# Dielectric tuning of a quartic Landau paraelectric

## Problem

The dielectric of a storage capacitor is a paraelectric with the static equation of state

$$E = A P + B P^3,\qquad A>0,\; B>0. \tag{1}$$

(a) Show that each field $E$ determines one stable polarization $P$, and find it in closed form.

(b) Derive the differential susceptibility $dP/dE$ as a function of $E$.

(c) Find its behaviour at small and at large field.

(d) Find the field that reduces it to $1/n$ of its zero-field value, with $n>1$.

(e) Evaluate permittivity, capacitance and stored charge for a model film of the BaTiO$_3$ kind above its Curie temperature.

## Premises and conventions

- SI units are used. $E$ is the macroscopic field inside the dielectric, and $P$ is the whole polarization, so $D=\varepsilon_0E+P$.
- $P$ is uniform and parallel to $E$, and one component describes it. Both signs of $E$ are allowed.
- Temperature and mechanical boundary conditions are fixed. $A$ and $B$ are the effective coefficients under these conditions.
- $P$ follows the field in equilibrium, so $dP/dE$ is the slope of the static curve. It has the unit F/m. The dimensionless differential susceptibility is $\chi=\varepsilon_0^{-1}\,dP/dE$, and the differential relative permittivity is

$$\varepsilon_d=\frac{1}{\varepsilon_0}\frac{dD}{dE}=1+\frac{1}{\varepsilon_0}\frac{dP}{dE}. \tag{2}$$

## Solution (a): the polarization

**Uniqueness and stability.** Equation (1) is the stationarity condition of the free-energy density

$$g(P)=\tfrac12AP^2+\tfrac14BP^4-EP .$$

Its second derivative is

$$g''(P)=A+3BP^2\ge A>0 .$$

Thus $g$ is strictly convex. Since $g\to+\infty$ for $P\to\pm\infty$, it has one stationary point, which is its global minimum. Each $E$ therefore gives one stable $P$. At $E=0$ this is $P=0$, as a paraelectric requires.

**Substitution.** The cubic has the form of the triple-argument identity for the hyperbolic sine. To obtain that identity, cube the definition $\sinh\theta=(e^{\theta}-e^{-\theta})/2$:

$$\sinh^3\theta=\frac{e^{3\theta}-3e^{\theta}+3e^{-\theta}-e^{-3\theta}}{8}=\frac{\sinh3\theta-3\sinh\theta}{4},$$

so that

$$\sinh3\theta=3\sinh\theta+4\sinh^3\theta. \tag{3}$$

Set $P=k\sinh\theta$ with $k>0$. This covers every real $P$ once, because $\sinh$ maps the real line one-to-one onto itself. Equation (1) becomes

$$E=Ak\sinh\theta+Bk^3\sinh^3\theta .$$

The two coefficients must stand in the ratio $3:4$ of identity (3):

$$\frac{Bk^3}{Ak}=\frac43\quad\Longrightarrow\quad k=2\sqrt{\frac{A}{3B}} .$$

With this $k$,

$$E=\frac{Ak}{3}\left(3\sinh\theta+4\sinh^3\theta\right)=\frac{2A}{3}\sqrt{\frac{A}{3B}}\;\sinh3\theta .$$

Write $u=3\theta$ and solve for $\sinh u$:

$$\boxed{\;\sinh u=\frac{3E}{2A}\sqrt{\frac{3B}{A}},\qquad P=2\sqrt{\frac{A}{3B}}\;\sinh\frac u3\;} \tag{4}$$

The inverse hyperbolic sine is single-valued on the real line, so no choice of branch arises.

## Solution (b): the differential susceptibility

Differentiating (1) with respect to $P$ gives $dE/dP=A+3BP^2$. This is positive, so the inverse function is differentiable and

$$\frac{dP}{dE}=\frac{1}{A+3BP^2} .$$

From (4),

$$\frac{3BP^2}{A}=\left(2\sinh\frac u3\right)^2 .$$

Hence

$$\boxed{\;\frac{dP}{dE}=\frac{1}{A\left[1+4\sinh^2(u/3)\right]}\;} \tag{5}$$

**Check by direct differentiation.** From (4),

$$\frac{du}{dE}=\frac{3}{2A}\sqrt{\frac{3B}{A}}\,\frac1{\cosh u},$$

and therefore

$$\frac{dP}{dE}=\frac23\sqrt{\frac{A}{3B}}\cosh\frac u3\;\frac{du}{dE}=\frac1A\,\frac{\cosh(u/3)}{\cosh u}.$$

Differentiating (3) and dividing by 3 gives $\cosh3\theta=\cosh\theta\,(1+4\sinh^2\theta)$. With $\theta=u/3$ this turns the last expression into (5).

The zero-field value is $1/A$. Since $|u|$ grows with $|E|$, the susceptibility is even in $E$ and decreases strictly as $|E|$ increases.

## Solution (c): limiting behaviour

Let $s=\sinh u$ and $x=\sinh(u/3)$. By (3) they obey

$$3x+4x^3=s. \tag{6}$$

**Small field.** Define the dimensionless quantity

$$q=\frac{3BE^2}{A^3}$$

and put $p=2s/3$. By (4), $p^2=q$. Equation (6) multiplied by $2/3$ reads

$$2x+\frac{(2x)^3}{3}=p .$$

Near $p=0$, $2x$ is an odd analytic function of $p$. Iteration gives

$$2x=p-\frac{p^3}{3}+O(p^5),$$

$$(2x)^2=p^2-\frac23p^4+O(p^6)=q-\frac23q^2+O(q^3).$$

Insert this into (5) and expand the reciprocal. The second-order coefficient is $\tfrac23+1=\tfrac53$:

$$\frac{dP}{dE}=\frac1A\left[1-q+\frac53q^2+O(q^3)\right],\qquad q=\frac{3BE^2}{A^3}. \tag{7}$$

The initial relative decrease is thus $3BE^2/A^3$.

**Large field.** Take $E>0$; for negative fields replace $E$ by $|E|$. As $s\to\infty$, (6) forces $x\to\infty$. Write (6) as $s/4=x^3\left[1+3/(4x^2)\right]$ and raise it to the power $2/3$. This gives

$$4\left(\frac s4\right)^{2/3}=4x^2\left(1+\frac{3}{4x^2}\right)^{2/3}=4x^2+2+O(x^{-2}).$$

The left side follows from the definition of $s$:

$$\frac s4=\frac{3^{3/2}}{8}\,\frac{B^{1/2}E}{A^{3/2}}\quad\Longrightarrow\quad4\left(\frac s4\right)^{2/3}=\frac{3B^{1/3}E^{2/3}}{A}.$$

Therefore

$$\frac{dE}{dP}=A(1+4x^2)=3B^{1/3}E^{2/3}-A+O(E^{-2/3}),$$

and the leading behaviour is

$$\frac{dP}{dE}\sim\frac{1}{3B^{1/3}E^{2/3}}\qquad(E\to\infty). \tag{8}$$

The susceptibility falls as $E^{-2/3}$. The coefficient $A$ has dropped out of the leading term. If $A$ depends on temperature and $B$ does not, the leading high-field susceptibility is independent of temperature. By (2), the power law belongs to $\varepsilon_d-1$, while $\varepsilon_d$ itself tends to 1 within the model.

## Solution (d): field for a given tuning ratio

Let $n$ be the zero-field susceptibility divided by that at $E_n>0$. From $A+3BP^2=nA$,

$$P=\sqrt{\frac{(n-1)A}{3B}} .$$

Insert this into (1), using $BP^2=(n-1)A/3$:

$$E_n=P\,(A+BP^2)=\frac{n+2}{3}\,A\,\sqrt{\frac{(n-1)A}{3B}} . \tag{9}$$

For $n=2$ the susceptibility is halved at

$$E_2=\frac43A\sqrt{\frac{A}{3B}} .$$

In (4) this field gives $\sinh u=2$. Equation (6) then has the solution $x=\tfrac12$, and $1+4x^2=2$, as required.

## Solution (e): numerical illustration

**Model.** Consider a planar capacitor whose dielectric is a model paraelectric of the BaTiO$_3$ kind with an effective positive quartic term. Its linear coefficient follows the Curie–Weiss law,

$$A=\frac{T-T_0}{\varepsilon_0C_W},$$

with assumed Curie temperature $T_0=$ 400 K and assumed Curie constant $C_W=$ 1.5 × 10⁵ K. The assumed quartic coefficient is $B=$ 2 × 10⁹ V m$^5$/C$^3$. The results below are those of this model.

The temperature is $T=$ 600 K, the film thickness is $d=$ 10 nm and the voltage is $V=$ 1 V. The electrodes are taken as ideal and equal, without interface layers or built-in voltage, so $E=V/d$.

**Coefficient and field.**

- $A=$ 1.51 × 10⁸ V m/C
- $E=$ 1.00 × 10⁸ V/m

**Tuning.** Equation (4) gives $\sinh u=$ 6.29, hence $u=$ 2.54 and $\sinh(u/3)=$ 0.951. The factor $1+4\sinh^2(u/3)$ in (5) is 4.61, and the applied voltage divides the susceptibility by this factor. With (2), the differential relative permittivity falls from 751 at zero field to 164 at $V$.

**Comparison with the limits.** Here $q=$ 17.6, which is larger than 1. Truncating (7) after its first correction would give the factor $1-q=$ −16.6, a negative susceptibility, which contradicts (5). The leading high-field law (8) gives $\chi=$ 139, against $\chi=$ 163 from (5). By (9), the susceptibility is already halved at a voltage of 0.318 V.

The comparison with the limits is extended to other voltages in the figure, which shows $\chi$ from (5) and from the leading high-field law (8) on logarithmic axes, with $T=$ 600 K and $d=$ 10 nm held fixed. At low voltage the full result stays close to its zero-field value, where (8) is far too large. Beyond the marked halving voltage it bends towards the power law and approaches it from above.

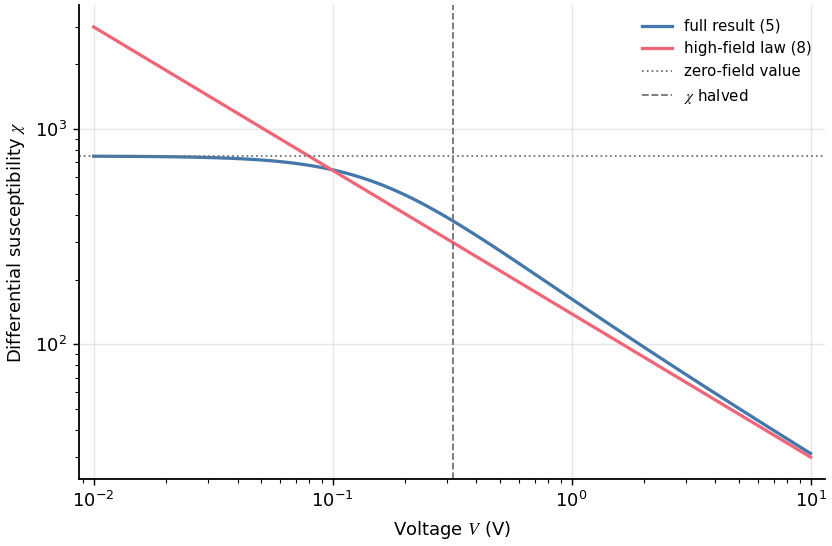

**Capacitance and charge.** The free charge per area on the positive electrode is $\sigma=D=\varepsilon_0E+P$. With $V=Ed$, the differential capacitance per area is

$$c(V)=\frac{d\sigma}{dV}=\frac{\varepsilon_0\varepsilon_d}{d}.$$

It falls from 0.665 F/m$^2$ at zero voltage to 0.145 F/m$^2$ at $V$.

Equation (4) gives $P=$ 0.301 C/m$^2$, so the stored charge per area is $\sigma=$ 0.302 C/m$^2$.

The product $c(0)V$ would give 0.665 C/m$^2$, which is too large. The product $c(V)V$ would give 0.145 C/m$^2$, which is too small. Both signs follow from the decrease of $c$ with voltage, because

$$\sigma=\int_0^V c(V')\,dV'$$

lies between the smallest and the largest value of the integrand, each multiplied by $V$.

**Result.** At 1 V the model film has a differential relative permittivity of 164 and stores 0.302 C/m$^2$.